# The Sayvetz condition and the Hougen–Bunker–Johns Hamiltonian

**Conventions.** A molecule has $N$ nuclei of masses $m_i$ on one Born–Oppenheimer surface. One motion of large amplitude, with coordinate $\rho$, is described by a smooth reference configuration $\mathbf a_i(\rho)$ with $\sum_i m_i\mathbf a_i=0$. A prime means $d/d\rho$ and a dot $d/dt$. At each $\rho$ considered the reference is nonlinear, and the set $\mathbf a_i'$ is neither zero nor an infinitesimal rigid rotation. The laboratory positions are

$$\mathbf R_i=\mathbf R+\mathsf S\,[\mathbf a_i(\rho)+\mathbf d_i].\tag{1}$$

The rotation $\mathsf S$ gives the orientation of the body axes $\mathbf e_x,\mathbf e_y,\mathbf e_z$, whose angular velocity is $\boldsymbol\omega$, and the $\mathbf d_i$ are small displacements. Vectors other than $\mathbf R_i$ and $\mathbf R$ are given in body components. The indices $\alpha,\beta$ run over $x,y,z$, and $\sigma,\tau$ over $x,y,z,\rho$.

## Problem 1. The seven conditions

(a) Count the redundant variables in (1). Remove them by making $\sum_i m_i\mathbf d_i^2$ stationary with respect to $\mathbf R$, $\mathsf S$ and $\rho$ at fixed $\mathbf R_i$.

(b) Show that the kinetic coupling of the $\dot{\mathbf d}_i$ with $\boldsymbol\omega$ and $\dot\rho$ then vanishes at $\mathbf d_i=0$.

**Solution.** (a) The right side of (1) has $3N+7$ variables: three in $\mathbf R$, three in $\mathsf S$, one in $\rho$ and $3N$ displacements. Seven conditions are needed, which leave $3N-7$ small vibrations.

Shift the origin by $\delta\mathbf s$, turn the axes by $\delta\boldsymbol\eta$ and change $\rho$ by $\delta\rho$. At fixed $\mathbf R_i$,

$$\delta\mathbf d_i=-\delta\mathbf s-\delta\boldsymbol\eta\times(\mathbf a_i+\mathbf d_i)-\mathbf a_i'\,\delta\rho .$$

Insert this in $\sum_i m_i\mathbf d_i\cdot\delta\mathbf d_i=0$. The variations are independent, so

$$\sum_i m_i\mathbf d_i=0,\qquad \sum_i m_i\,\mathbf a_i\times\mathbf d_i=0,\tag{2}$$

$$\boxed{\sum_i m_i\,\mathbf a_i'\cdot\mathbf d_i=0.}\tag{3}$$

Equations (2) are the Eckart conditions, and (3) is the Sayvetz condition.

(b) By the first of (2), $\mathbf R$ is the centre of mass. Its kinetic energy separates and is dropped. The rest is $T=\frac12\sum_i m_i\mathbf v_i^2$, with

$$\mathbf v_i=\boldsymbol\omega\times(\mathbf a_i+\mathbf d_i)+\dot\rho\,\mathbf a_i'+\dot{\mathbf d}_i .\tag{4}$$

The cross terms that contain $\dot{\mathbf d}_i$ are

$$T_c=\boldsymbol\omega\cdot\sum_i m_i(\mathbf a_i+\mathbf d_i)\times\dot{\mathbf d}_i+\dot\rho\sum_i m_i\,\mathbf a_i'\cdot\dot{\mathbf d}_i .$$

The time derivatives of (2) and (3) give

$$\sum_i m_i\,\mathbf a_i\times\dot{\mathbf d}_i=-\dot\rho\sum_i m_i\,\mathbf a_i'\times\mathbf d_i,\qquad \sum_i m_i\,\mathbf a_i'\cdot\dot{\mathbf d}_i=-\dot\rho\sum_i m_i\,\mathbf a_i''\cdot\mathbf d_i .$$

Hence

$$T_c=\sum_i m_i\left[\boldsymbol\omega\cdot(\mathbf d_i\times\dot{\mathbf d}_i)-\dot\rho\,\boldsymbol\omega\cdot(\mathbf a_i'\times\mathbf d_i)-\dot\rho^2\,\mathbf a_i''\cdot\mathbf d_i\right].$$

Each term contains a factor $\mathbf d_i$, so there is no coupling of zeroth order in the displacements.

## Problem 2. The 4×4 inverse inertia matrix

Introduce independent vibrational coordinates and express $T$ through the momenta.

**Solution.** Conditions (2) and (3) make the $3N$-component vector $(\sqrt{m_i}\,\mathbf d_i)$ orthogonal to three translations $(\sqrt{m_i}\,\mathbf e_\alpha)$ and to

$$t_\alpha=(\sqrt{m_i}\,\mathbf e_\alpha\times\mathbf a_i),\qquad t_\rho=(\sqrt{m_i}\,\mathbf a_i').$$

The premises on the reference make these seven vectors linearly independent. Choose a smooth orthonormal basis $l_k(\rho)=(\mathbf l_{ik})$, $k=1,\dots,3N-7$, of their orthogonal complement, and write $\sqrt{m_i}\,\mathbf d_i=\sum_k\mathbf l_{ik}Q_k$.

With $\omega_\rho=\dot\rho$, the mass-weighted velocity (4) is $\sum_\sigma\omega_\sigma u_\sigma+\sum_k\dot Q_kl_k$, where

$$u_\alpha=t_\alpha+\sum_nQ_n(\mathbf e_\alpha\times\mathbf l_{in}),\qquad u_\rho=t_\rho+\sum_nQ_nl_n' .$$

Define $I_{\sigma\tau}=u_\sigma\cdot u_\tau$ and $X_{\sigma k}=u_\sigma\cdot l_k$. Since $t_\sigma\cdot l_k=0$, the matrix $X$ is linear in the $Q_n$ and vanishes with them. For the four-component column $\omega$, completing the square gives

$$2T=\omega^{\mathsf T}I\omega+2\omega^{\mathsf T}X\dot Q+\dot Q^{\mathsf T}\dot Q=\omega^{\mathsf T}(I-XX^{\mathsf T})\omega+|\dot Q+X^{\mathsf T}\omega|^2 .$$

The momenta are $P=\partial T/\partial\dot Q=\dot Q+X^{\mathsf T}\omega$ and $J=\partial T/\partial\omega=I\omega+X\dot Q$. Here $J_\alpha$ is a body component of the total angular momentum and $J_\rho$ is conjugate to $\rho$. With $p=XP$ one has $J-p=(I-XX^{\mathsf T})\omega$, so

$$T=\frac12\sum_{\sigma\tau}(J_\sigma-p_\sigma)\mu_{\sigma\tau}(J_\tau-p_\tau)+\frac12\sum_kP_k^2,\qquad (\mu_{\sigma\tau})=(I-XX^{\mathsf T})^{-1}.\tag{5}$$

At $Q=0$ the matrix to be inverted is $I^0_{\sigma\tau}=t_\sigma\cdot t_\tau$. It is the Gram matrix of independent vectors and hence positive definite. By continuity the $4\times4$ inverse exists for sufficiently small $Q$.

## Problem 3. Separating rotation from the large-amplitude motion

Show that the orientation of the reference can be chosen at each $\rho$ so that $I^0_{\alpha\rho}=0$. What freedom remains?

**Solution.** The block $I^0_{\alpha\beta}$ is the inertia tensor of the reference, and

$$I^0_{\alpha\rho}=\mathbf e_\alpha\cdot\sum_i m_i\,\mathbf a_i\times\mathbf a_i',\qquad I^0_{\rho\rho}=\sum_i m_i\,\mathbf a_i'^2 .$$

Start from any reference $\mathbf b_i(\rho)$ with inertia tensor $\mathsf I_b$ and $\mathbf g=\sum_i m_i\mathbf b_i\times\mathbf b_i'$. Put $\mathbf a_i=\mathsf O(\rho)\mathbf b_i$, where the rotation $\mathsf O$ obeys $\mathsf O'\mathbf y=\mathsf O(\boldsymbol\Omega\times\mathbf y)$ for every vector $\mathbf y$. Then $\mathbf a_i'=\mathsf O(\mathbf b_i'+\boldsymbol\Omega\times\mathbf b_i)$ and

$$\sum_i m_i\,\mathbf a_i\times\mathbf a_i'=\mathsf O\,(\mathbf g+\mathsf I_b\boldsymbol\Omega).$$

For a nonlinear reference $\mathsf I_b$ is invertible. Taking $\boldsymbol\Omega=-\mathsf I_b^{-1}\mathbf g$ and integrating the linear equation for $\mathsf O$ gives

$$\sum_i m_i\,\mathbf a_i\times\mathbf a_i'=0,\qquad I^0_{\rho\rho}=\sum_i m_i\mathbf b_i'^2-\mathbf g\cdot\mathsf I_b^{-1}\mathbf g .\tag{6}$$

Thus $I^0$ splits into a $3\times3$ and a $1\times1$ block. The remaining freedom is the initial value of $\mathsf O$, a constant rotation, which can diagonalise the inertia tensor at one chosen $\rho$. A diagonal tensor at every $\rho$ is a separate premise.

## Problem 4. The rigid model

Impose $Q_k=0$ at all times, assume (6), and let $V(\rho)$ be the potential along the reference. Quantise by the Podolsky rule: the kinetic operator is $-\hbar^2/2$ times the Laplace–Beltrami operator of the kinetic metric. Find the Hamiltonian for wavefunctions normalised with $\sin\theta\,d\phi\,d\theta\,d\chi\,d\rho$, where $\phi,\theta,\chi$ are $zyz$ Euler angles.

**Solution.** Now $X=0$, $P=0$ and $(\mu_{\sigma\tau})=(I^0)^{-1}$ in (5). Write $\mu=1/\det I^0$ for the determinant of this $4\times4$ matrix. With $q=(\phi,\theta,\chi)$, the angular velocity is $\boldsymbol\omega=\mathsf E\dot q$, where

$$\mathsf E=\begin{pmatrix}-\sin\theta\cos\chi&\sin\chi&0\\ \sin\theta\sin\chi&\cos\chi&0\\ \cos\theta&0&1\end{pmatrix}.$$

Since $|\det\mathsf E|=\sin\theta$, the metric $g_{jk}$ of the four coordinates has $\sqrt{\det g}=\mu^{-1/2}\sin\theta$. The kinetic operator is

$$\hat T=-\frac{\hbar^2}{2\sqrt{\det g}}\sum_{jk}\partial_j\sqrt{\det g}\;g^{jk}\,\partial_k ,$$

and by (6) it has no mixed derivatives between $\rho$ and the angles.

The columns of $\sin\theta\,\mathsf E^{-1}$ are $(-\cos\chi,\ \sin\theta\sin\chi,\ \cos\theta\cos\chi)$, $(\sin\chi,\ \sin\theta\cos\chi,\ -\cos\theta\sin\chi)$ and $(0,0,\sin\theta)$. Each has zero divergence in $q$. With $J_\alpha=-i\hbar\sum_j(\mathsf E^{-1})_{j\alpha}\partial_j$ and $J_\rho=-i\hbar\,\partial/\partial\rho$, therefore,

$$\hat T=\frac12\sum_{\alpha\beta}\mu_{\alpha\beta}J_\alpha J_\beta+\frac12\mu^{1/2}J_\rho\,\mu^{-1/2}\mu_{\rho\rho}J_\rho .$$

This acts on functions $\Psi$ normalised with the weight $\mu^{-1/2}\sin\theta$. The required function is $\psi=\mu^{-1/4}\Psi$, on which $H=\mu^{-1/4}\hat T\mu^{1/4}+V$ acts. The factor $\mu^{1/4}$ commutes with the $J_\alpha$. If the body axes are principal axes at every $\rho$, the result is the rigid Hougen–Bunker–Johns Hamiltonian

$$\boxed{H=\frac12\sum_\alpha\mu_{\alpha\alpha}J_\alpha^2+\frac12\mu^{1/4}J_\rho\,\mu^{-1/2}\mu_{\rho\rho}\,J_\rho\,\mu^{1/4}+V(\rho).}\tag{7}$$

Otherwise the first term keeps its double sum.

To expand the second term, put $f=\mu^{1/4}$ and $w=f'/f$. The product rule gives

$$f\left[\mu_{\rho\rho}f^{-2}(f\psi)'\right]'=(\mu_{\rho\rho}\psi')'+\left[(\mu_{\rho\rho}w)'-\mu_{\rho\rho}w^2\right]\psi ,$$

because the two terms in $w\psi'$ cancel. The second term of (7) is thus $\frac12J_\rho\mu_{\rho\rho}J_\rho+U$, with

$$U=\frac{\hbar^2}{2}\left[\mu_{\rho\rho}w^2-(\mu_{\rho\rho}w)'\right],\qquad w=\tfrac14(\ln\mu)' .\tag{8}$$

## Problem 5. A reference for the inversion of NH₃

Model ammonia as a pyramid with a threefold axis $z$ and fixed bond length $r$. Let $\rho$, with $0<\rho<\pi$, be the angle between $\mathbf e_z$ and each N→H bond, so that $\rho=\pi/2$ is planar.

(a) Construct the reference, verify (6) and find $I^0$.

(b) Write out the Sayvetz condition. For a symmetric pyramid with bond length $r+\delta r$ and geometric angle $\rho+\gamma$, find $\gamma$ to first order in $\delta r$.

**Solution.** (a) Let $m$ be the hydrogen mass and $\kappa=m_{\rm N}/(m_{\rm N}+3m)$, so that $m_{\rm N}(1-\kappa)=3m\kappa$. Let $\mathbf n_j$, $j=1,2,3$, be unit vectors in the $xy$ plane at azimuths $2\pi(j-1)/3$. The reference

$$\mathbf a_j=r\sin\rho\;\mathbf n_j+\kappa r\cos\rho\;\mathbf e_z,\qquad \mathbf a_{\rm N}=-(1-\kappa)\,r\cos\rho\;\mathbf e_z$$

has its centre of mass at the origin. One finds $\mathbf a_j\times\mathbf a_j'=\kappa r^2\,\mathbf e_z\times\mathbf n_j$ and $\mathbf a_{\rm N}\times\mathbf a_{\rm N}'=0$. Since $\sum_j\mathbf n_j=0$, the condition in (6) holds.

Next use $\sum_jn_{jx}^2=\sum_jn_{jy}^2=3/2$, $\sum_jn_{jx}n_{jy}=0$ and $3m\kappa^2+m_{\rm N}(1-\kappa)^2=3m\kappa$. The products of inertia vanish at every $\rho$, and

$$I^0=3mr^2\,\mathrm{diag}(A,A,C,D),$$

$$A=\tfrac12\sin^2\rho+\kappa\cos^2\rho,\qquad C=\sin^2\rho,\qquad D=\cos^2\rho+\kappa\sin^2\rho .\tag{9}$$

The premises of (7) are met, with $3N-7=5$ small vibrations frozen.

(b) Dividing (3) by $mr$ gives

$$\cos\rho\sum_j\mathbf n_j\cdot\mathbf d_j-\kappa\sin\rho\sum_j(d_{jz}-d_{{\rm N}z})=0 .$$

The distorted pyramid, with the same axes and centre of mass, satisfies (2) by symmetry. To first order,

$$\mathbf n_j\cdot\mathbf d_j=\delta r\sin\rho+r\gamma\cos\rho,\qquad d_{jz}-d_{{\rm N}z}=\delta r\cos\rho-r\gamma\sin\rho ,$$

and so

$$\gamma=-\frac{(1-\kappa)\sin\rho\cos\rho}{D}\,\frac{\delta r}{r}.$$

For a stretched nonplanar pyramid, the coordinate $\rho$ defined by (3) therefore differs from the geometric angle.

## Problem 6. The inversion equation

Reduce (7) to an equation in $\rho$, and evaluate $U$ at the planar configuration.

**Solution.** Put $\psi=|J,K\rangle\,y(\rho)$. The symmetric-top function $|J,K\rangle$ has the eigenvalues $\hbar^2J(J+1)$ of $\sum_\alpha J_\alpha^2$ and $\hbar K$ of $J_z$. With $\varepsilon=\hbar^2/(6mr^2)$, equations (7) to (9) give

$$-\varepsilon\left(\frac{y'}{D}\right)'+Wy=Ey,\qquad W=V+U+\varepsilon\left[\frac{J(J+1)-K^2}{A}+\frac{K^2}{C}\right],\tag{10}$$

$$U=\varepsilon\left[\frac{w^2}{D}-\left(\frac wD\right)'\right],\qquad w=-\frac14\left(\frac{2A'}{A}+\frac{C'}{C}+\frac{D'}{D}\right).$$

To second order in $\xi=\rho-\pi/2$, one has $A=\frac12[1+(2\kappa-1)\xi^2]$, $C=1-\xi^2$ and $D=\kappa+(1-\kappa)\xi^2$. Then $\ln\mu=\text{const}-(2\kappa-1)^2\xi^2/\kappa$. At the plane $w=0$ and $w'=-(2\kappa-1)^2/(2\kappa)$, so

$$U(\pi/2)=\varepsilon\,\frac{(2\kappa-1)^2}{2\kappa^2}.$$

Let $V$ be even in $\xi$, and let $y$ vanish at the ends of an interval symmetric about the plane. All coefficients of (10) are even, and by Sturm's oscillation theorem the levels $E_0<E_1<\dots$ are alternately even and odd. The inversion splittings are $\Delta_0=E_1-E_0$ and $\Delta_1=E_3-E_2$.

## Problem 7. Inversion splittings of the model

Take $m=$ 1.00783 amu and $m_{\rm N}=$ 14.00307 amu, and quote energies as wavenumbers $E/hc$. Assume the model potential

$$V=V_0\left(1-\frac{\cos^2\rho}{\cos^2\rho_e}\right)^2$$

with the assumed parameters $r=$ 1.0 Å, $V_0=$ 2000 cm⁻¹ and $\rho_e=$ 112°. Find the two lowest doublets for $J=0$ and $J=3$, without imposing proton exchange symmetry. All results are those of this model.

**Solution.** The constants are $\kappa=$ 0.8224, $\varepsilon=$ 5.576 cm⁻¹ and $U(\pi/2)=$ 1.71 cm⁻¹.

Represent (10) in a basis of sinc functions centred on $n$ points $\rho_i$ of spacing $s$, placed symmetrically about $\pi/2$. Functions of $\rho$ become diagonal matrices of their values at the points. The operator $-d^2/d\rho^2$ becomes

$$\Lambda_{ii}=\frac{\pi^2}{3s^2},\qquad \Lambda_{ij}=\frac{2(-1)^{i-j}}{s^2(i-j)^2}\quad(i\ne j).$$

The identity $(y'/D)'=\frac12[y''/D+(y/D)'']-\frac12(1/D)''y$ then gives the symmetric matrix

$$H_{ij}=\frac\varepsilon2\left(\frac1{D_i}+\frac1{D_j}\right)\Lambda_{ij}+\delta_{ij}\left[W+\frac\varepsilon2\left(\frac1D\right)''\right]_{\rho_i}.$$

For $J=0$, with $n=$ 36 and $s=$ 0.05 rad, the four lowest eigenvalues are 543.06, 544.22, 1507.30 and 1559.19 cm⁻¹, measured from the minimum of $V$. Both doublets lie below $V_0$. A finer and wider grid, with $n=$ 48 and $s=$ 0.04 rad, gives $\Delta_0=$ 1.1571 cm⁻¹, in agreement with the table below.

Rotation changes the barrier $W(\pi/2)-W(\rho_e)$ by

$$\delta W=\varepsilon\left(2-\frac1{A(\rho_e)}\right)[J(J+1)-K^2]-\varepsilon\left(\frac1{C(\rho_e)}-1\right)K^2 .$$

The coefficient of $J(J+1)-K^2$ is 0.925 cm⁻¹, positive because $\kappa>1/2$. The coefficient of $-K^2$ is 0.910 cm⁻¹. Rotation about an axis perpendicular to $z$ thus raises the barrier, and rotation about $z$ lowers it. Diagonalisation gives, in cm⁻¹:

| $J$ | $\lvert K\rvert$ | $\delta W$ | $\Delta_0$ | $\Delta_1$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 1.1571 | 51.88 |
| 3 | 0 | 11.10 | 1.1203 | 50.65 |
| 3 | 2 | 3.76 | 1.1458 | 51.51 |
| 3 | 3 | -5.42 | 1.1785 | 52.61 |

Among these four states, the larger $\delta W$ is, the smaller is $\Delta_0$. The model's ground-state inversion splitting of 1.16 cm⁻¹ is reduced for $J=3$, $K=0$ and increased for $J=|K|=3$, through the dependence of $\mu_{xx}$ and $\mu_{zz}$ on $\rho$ in (7).

Compared with $J=0$, the states $J=3$, $K=0$ and $J=3$, $|K|=2$ gain rotational energy as the pyramid flattens, whereas $J=|K|=3$ loses it. The plot shows the rotational term of $W$ in (10) for $r=$ 1.0 Å on one side of the plane, measured from its value at $\rho_e=$ 112°, where the curves therefore cross. At the planar configuration, on the left edge, the curves for $J=3$ reach the barrier changes $\delta W=$ 11.10, 3.76 and -5.42 cm⁻¹ for $|K|=0$, 2 and 3.

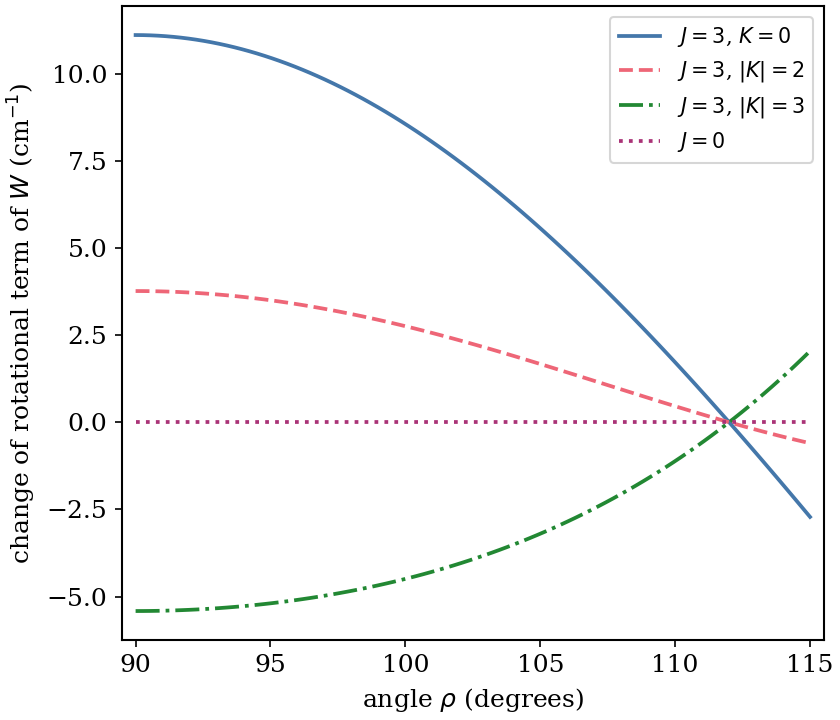

